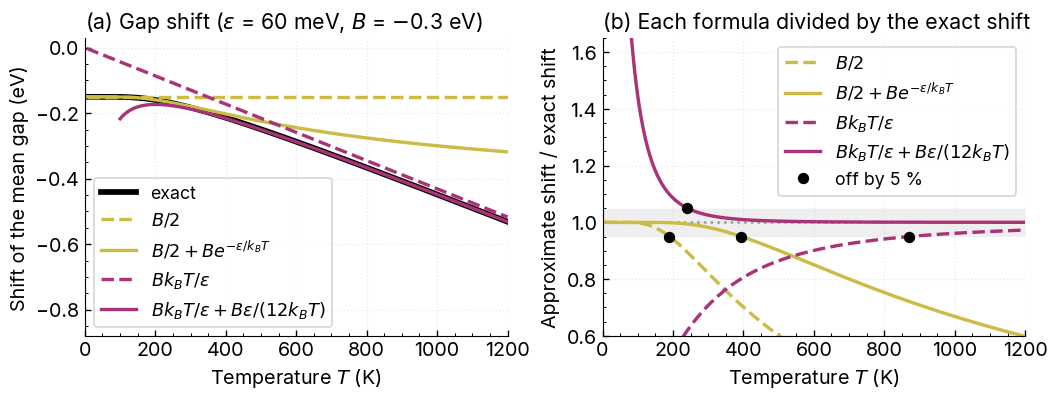

**The task.** A small controller has to correct for the way heat shifts the electronic gap of an insulating film. It works from 300 to 700 K and can only add, multiply and divide. Choose one formula for the shift that stays within 5 % of the exact result of the model over the whole range.

**The model.** One kind of vibration, with energy quantum $\varepsilon = 60$ meV, changes the gap by $Bq^2$, where $q$ is the displacement in the vibration's natural unit of length. Averaging over thermal motion gives the black curve in panel (a),

$$\text{shift}=\frac{B}{2}\coth\frac{\varepsilon}{2k_BT},$$

with $k_B = 8.617\times10^{-5}$ eV/K. The value $B=-0.3$ eV is an assumed one, not derived for a particular material. The 5 % is therefore a tolerance on the arithmetic, not on the gap of a real film.

**Sorting the candidates.** In panel (b), a usable formula must stay inside the grey band all the way from 300 to 700 K.

- The dashed yellow curve keeps only the zero-point motion, which remains at absolute zero. It has left the band before the job begins.
- The solid yellow curve adds the first thermal excitation. It needs an exponential, and its black dot falls inside the working range.
- The dashed magenta curve is the classical straight line. Find its dot: the curve enters the band only at a temperature the controller never reaches.
- The solid magenta curve is the same line plus one term that shrinks as $1/T$. It is inside the band throughout.

**The choice.**

$$\text{shift}\approx\frac{Bk_BT}{\varepsilon}+\frac{B\varepsilon}{12k_BT}$$

The cold end is the hardest test. At 300 K, $k_BT=0.02585$ eV, so the two terms are $-0.129$ and $-0.058$ eV, together $-0.187$ eV. The second term supplies almost a third of the answer, which is why the straight line alone fails here. Panel (b) shows the remaining error at 300 K: between 2 and 3 %, about half the allowance. It shrinks further on heating.

**The margin in temperature.** The dot on the solid magenta curve lies near 240 K, so the controller could run about 60 K colder than planned before breaking the 5 % limit.

Don't stretch it much beyond that. In panel (a), follow the solid magenta curve towards the cold until it turns over. On the far side of that turn, the formula says that cooling enlarges the shift, while the black curve levels off. The correction term, so helpful at 300 K, has taken control.

Nor can the controller simply switch to the constant $B/2$ when the film gets cold. Compare the dots on the dashed yellow and solid magenta curves: between them lies a stretch of about 50 K where neither formula meets the limit.

**The margin in the vibration.** Suppose the controller is moved to another film, and that film's own quantum is entered as $\varepsilon$. Is the formula still good enough? Dividing each formula by the exact shift cancels $B$, and what remains depends only on $k_BT/\varepsilon$. Panel (b) therefore serves any quantum, once its temperature axis is stretched in proportion to $\varepsilon$. The dot at 240 K moves up to 300 K when

$$\varepsilon = 60\ \text{meV}\times\frac{300}{240}=75\ \text{meV}.$$

The same formula thus suits films with a quantum up to 25 % larger than the first one's, whatever the value of $B$. A silicon–oxygen stretching vibration, at roughly 133 meV, would push the dot to about 530 K, and the formula would fail over the colder half of the job.

**Specification.** Use the two-term magenta formula from 300 to 700 K, with the quantum of the film in hand. For other vibrations, the 5 % limit holds when

$$k_BT\gtrsim0.35\,\varepsilon.$$